## Model and statement

Silylene, SiH$_2$, is SiH$_4$ (the process gas silane) less two H atoms. Model it with a closed core and two electrons in two real orthonormal orbitals: $a$ in the molecular plane, $b$ perpendicular to it.

Conventions:

- The Hamiltonian is real and spin-free; $h$ includes the field of the fixed core, and the core energy is dropped.
- $(pq|rs)$ is the repulsion between the distributions $pq$ and $rs$.
- $|pq\rangle=p^\dagger_\alpha q^\dagger_\beta|\text{core}\rangle$: the $\alpha$ orbital stands first.
- The reference is the $M_s=1$ triplet $|T_1\rangle=a^\dagger_\alpha b^\dagger_\alpha|\text{core}\rangle$.
- $\langle S^2\rangle$ is in units of $\hbar^2$.

Abbreviations:

$$A=2h_{aa}+(aa|aa),\quad B=2h_{bb}+(bb|bb),\quad M=h_{aa}+h_{bb}+(aa|bb),$$
$$K=(ab|ab),\quad g_a=h_{ab}+(aa|ab),\quad g_b=h_{ab}+(bb|ab),\quad C=M+K.$$

$K>0$, since it is the Coulomb self-repulsion of the nonzero distribution $ab$.

**Result.**

1. Single spin flips within $\{a,b\}$ give all four $M_s=0$ determinants. One symmetric matrix yields $S_0,S_1,S_2$ and $T$.
2. $S_0=S_1$ needs at least two conditions on the matrix elements. Where reflection symmetry forces $g_a=g_b=0$, one condition remains.
3. A flip with one end outside $\{a,b\}$ gives a determinant without its spin partner, with $\langle S^2\rangle=1$. With both ends outside, $\langle S^2\rangle=2$.

## Derivation A: determinants and ladder operators

**Flips.** Apply $p^\dagger_\beta q_\alpha$ to $|T_1\rangle$:

$$b^\dagger_\beta b_\alpha\to|ab\rangle,\quad a^\dagger_\beta b_\alpha\to|aa\rangle,\quad b^\dagger_\beta a_\alpha\to-|bb\rangle,\quad a^\dagger_\beta a_\alpha\to-|ba\rangle .$$

These are all choices of one $\alpha$ and one $\beta$ orbital.

**Matrix.** Opposite spins leave no exchange term in this ordering:

$$\langle pr|H|qs\rangle=h_{pq}\delta_{rs}+h_{rs}\delta_{pq}+(pq|rs).$$

In the order $|aa\rangle,|bb\rangle,|ab\rangle,|ba\rangle$,

$$H=\begin{pmatrix}A&K&g_a&g_a\\K&B&g_b&g_b\\g_a&g_b&M&K\\g_a&g_b&K&M\end{pmatrix}.$$

**Spin.** For $M_s=0$, $S^2=S_-S_+$. The raising operator gives

$$S_+|aa\rangle=S_+|bb\rangle=0,\qquad S_+|ab\rangle=|T_1\rangle=-S_+|ba\rangle .$$

So $(|ab\rangle-|ba\rangle)/\sqrt2$ is the triplet, with $E_T=M-K$. The singlets are $|aa\rangle$, $|bb\rangle$ and $(|ab\rangle+|ba\rangle)/\sqrt2$, with

$$H_S=\begin{pmatrix}A&K&\sqrt2g_a\\K&B&\sqrt2g_b\\\sqrt2g_a&\sqrt2g_b&C\end{pmatrix}.$$

**Degeneracy.** If $S_0=S_1=E$, the spectral decomposition leaves one term: $H_S-E=ww^{T}$ with real $w$. Off the diagonal,

$$w_1w_2=K,\qquad w_1w_3=\sqrt2g_a,\qquad w_2w_3=\sqrt2g_b .$$

Since $K>0$, $w_1$ and $w_2$ are nonzero and of equal sign. Two cases follow.

- $w_3\ne0$: then $g_ag_b>0$, and the diagonal gives two equations,
$$E=A-K\frac{g_a}{g_b}=B-K\frac{g_b}{g_a}=C-\frac{2g_ag_b}{K}.$$
- $w_3=0$: then $g_a=g_b=0$, $E=C$, and $(A-C)(B-C)=K^2$ with $A>C$. These are three equations.

Conversely, either set restores $H_S-E=ww^T$, hence $S_0=S_1$.

**Symmetry.** Three nuclei lie in a plane. With a reflection-invariant core, $a$ is even and $b$ odd, so $g_a=g_b=0$ at every geometry of the SiH$_2$ model. One equation is left.

**Outside flips.** Let $c$ be a doubly occupied core orbital and $v$ an empty one. For a determinant $D$ with $M_s=0$, $\langle S^2\rangle=\|S_+D\|^2$. $S_+$ turns each unpaired $\beta$ spin into $\alpha$, and the resulting determinants are orthonormal. Hence $\langle S^2\rangle$ is the number of unpaired $\beta$ spins.

| Flip | Unpaired spins | $\langle S^2\rangle$ |
|---|---|---|
| $c\to a$ | $b_\alpha c_\beta$ | 1 |
| $c\to b$ | $a_\alpha c_\beta$ | 1 |
| $a\to v$ | $b_\alpha v_\beta$ | 1 |
| $b\to v$ | $a_\alpha v_\beta$ | 1 |
| $c\to v$ | $a_\alpha b_\alpha c_\beta v_\beta$ | 2 |

In the first four rows the partner with both unpaired spins reversed differs from $|T_1\rangle$ by two spin-orbitals, so single flips miss it. In the last row single flips give one of the six $M_s=0$ determinants. $S^2$ keeps spatial occupations and couples each listed determinant to missing ones. A state with nonzero weight on a listed determinant is therefore no spin eigenfunction in the singles space.

## Derivation B: permutation and orbital rotation

**Flips.** Describe an $M_s=0$ state by the amplitude $\psi(\mathbf r_1,\mathbf r_2)$ for the $\alpha$ electron at $\mathbf r_1$ and the $\beta$ electron at $\mathbf r_2$. A flip leaves one orbital $r$ with $\alpha$ and puts the other electron into $p$ with $\beta$. Up to sign, $\psi=r(\mathbf r_1)p(\mathbf r_2)$. With $r,p\in\{a,b\}$ these products span the full four-dimensional product space.

**Spin.** For two electrons $S^2=\tfrac32+2\,\mathbf s_1\!\cdot\mathbf s_2=1+P_{\text{spin}}$. Antisymmetry gives $P_{\text{spin}}=-\Pi$, where $\Pi$ exchanges the arguments of $\psi$:

$$S^2=1-\Pi .$$

$H$ commutes with $\Pi$. The one antisymmetric product combination is $T$, with energy $M-K$. The three symmetric ones are singlets:

$$Z=\frac{aa+bb}{\sqrt2},\qquad X=\frac{aa-bb}{\sqrt2},\qquad Y=\frac{ab+ba}{\sqrt2}.$$

Their matrix elements are

$$H_{ZZ}=\tfrac{A+B}2+K,\quad H_{XX}=\tfrac{A+B}2-K,\quad H_{YY}=C,$$
$$H_{ZX}=\tfrac{A-B}2,\quad H_{ZY}=g_a+g_b,\quad H_{XY}=g_a-g_b .$$

**Rotation.** Take $a'=a\cos\theta+b\sin\theta$ and $b'=-a\sin\theta+b\cos\theta$. Then $Z'=Z$ and

$$X'=X\cos2\theta+Y\sin2\theta,\qquad Y'=-X\sin2\theta+Y\cos2\theta .$$

Choose $\theta$ so that $H_{ZX}\sin2\theta=H_{ZY}\cos2\theta$. Then $H_{ZY'}=0$, and in the order $Z,X',Y'$

$$H_S=\begin{pmatrix}z&p&0\\p&x&q\\0&q&y\end{pmatrix}.$$

**Degeneracy.** Rows 1, 2 and columns 2, 3 of $H_S-E$ have the minor $pq$. If $pq\neq0$, the rank is at least 2 and every level is simple. A degeneracy thus needs $pq=0$.

- $p\ne0$: then $q=0$. The levels are $y$ and
$$\lambda_\pm=\frac{z+x}2\pm\sqrt{\Big(\frac{z-x}2\Big)^2+p^2},$$
so $S_0=S_1$ means $q=0$ and $y=\lambda_-$: two conditions.
- $p=0$: then $H_{ZX}=H_{ZY}=0$, and two levels must still coincide: at least three conditions.

With reflection symmetry and $A\neq B$, $H_{ZY}=H_{XY}=0$. So $\theta=0$ and $q=0$ hold without tuning, and $C=\lambda_-$ remains.

**Outside flips.** Closed shells carry no spin. For $N$ singly occupied orbitals, let $P_{ij}$ exchange the spins of orbitals $i$ and $j$. Then $2\,\mathbf s_i\!\cdot\mathbf s_j=P_{ij}-\tfrac12$, and

$$S^2=\frac{3N}4+\sum_{i<j}\Big(P_{ij}-\frac12\Big)=\frac{N(4-N)}4+\sum_{i<j}P_{ij}.$$

In one determinant $\langle P_{ij}\rangle$ is 1 for parallel and 0 for opposite spins. One outside end gives $N=2$ with opposite spins: $\langle S^2\rangle=1$. Two outside ends give $N=4$ with two parallel pairs: $\langle S^2\rangle=2$. The determinants with exchanged opposite spins are missing from the singles, so the spin space is incomplete.

## Numbers for the model

Set $A=0$ and assume $K=$ 0.8 eV. Rows 1 to 3 assume $B=$ 3 eV. Row 1 has $g_a=g_b=0$ and $C=\lambda_-$. Rows 2 and 5 raise $C$ of the row above them in kind (1 and 4) by an assumed 0.1 eV. Row 3 adds to row 1 a perpendicular electric field with an assumed $h_{ab}=$ 0.05 eV at fixed orbitals and core; it breaks the reflection and gives $g_a=g_b=h_{ab}$. Rows 4 and 5 assume a less symmetric environment with $g_a=$ 0.4 eV and $g_b=$ 0.2 eV; $B$ and $C$ in row 4 follow from the two equations of derivation A. Energies are in eV.

| Row | $B$ | $C$ | $T$ | $S_0$ | $S_1$ | $S_2$ |
|---|---|---|---|---|---|---|
| 1 | 3.000 | -0.200 | -1.800 | -0.200 | -0.200 | 3.200 |
| 2 | 3.000 | -0.100 | -1.700 | -0.200 | -0.100 | 3.200 |
| 3 | 3.000 | -0.200 | -1.800 | -0.253 | -0.150 | 3.202 |
| 4 | -1.200 | -1.400 | -3.000 | -1.600 | -1.600 | 0.600 |
| 5 | -1.200 | -1.300 | -2.900 | -1.600 | -1.509 | 0.609 |

Rows 1 and 4 are degenerate. Shifting $C$ lifts both degeneracies; the field lifts the first.

Without the field, the $S_0$ and $S_1$ curves meet at $C=$ -0.200 eV. With the field of row 3, $g_a=g_b=$ 0.05 eV, they stay apart over the whole range of $C$ shown. All curves have $A=0$, $B=$ 3 eV and $K=$ 0.8 eV.

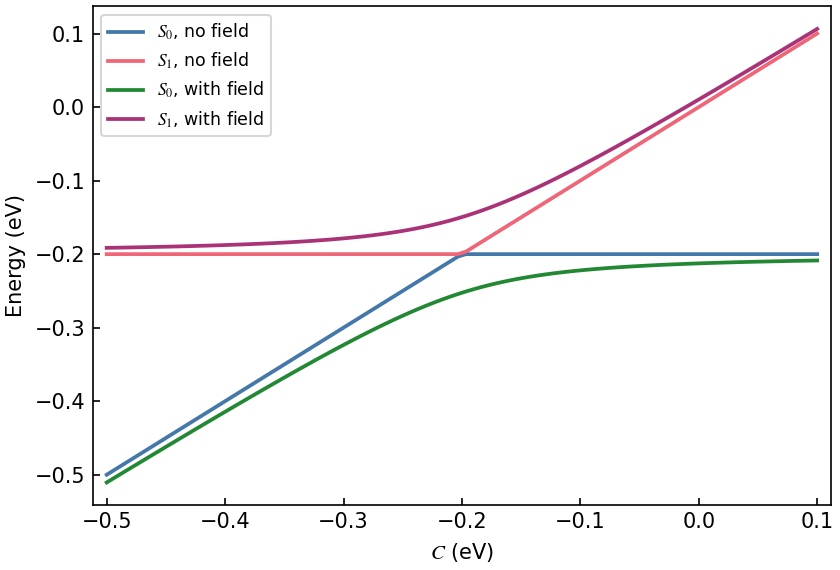

## What each route assumes

**Both:** a real, spin-free Hamiltonian; real orthonormal orbitals; a fixed closed core; states confined to the two-orbital space for the energies and degeneracy conditions.

**Derivation A:** fermion anticommutation and the ladder form of $S^2$. Its degeneracy equations use $K>0$ and hold in the given orbitals, without rotation.

**Derivation B:** antisymmetry under exchange and the spin-exchange identity. Its degeneracy conditions use the freedom to rotate $a$ and $b$ into each other, and do not use $K>0$.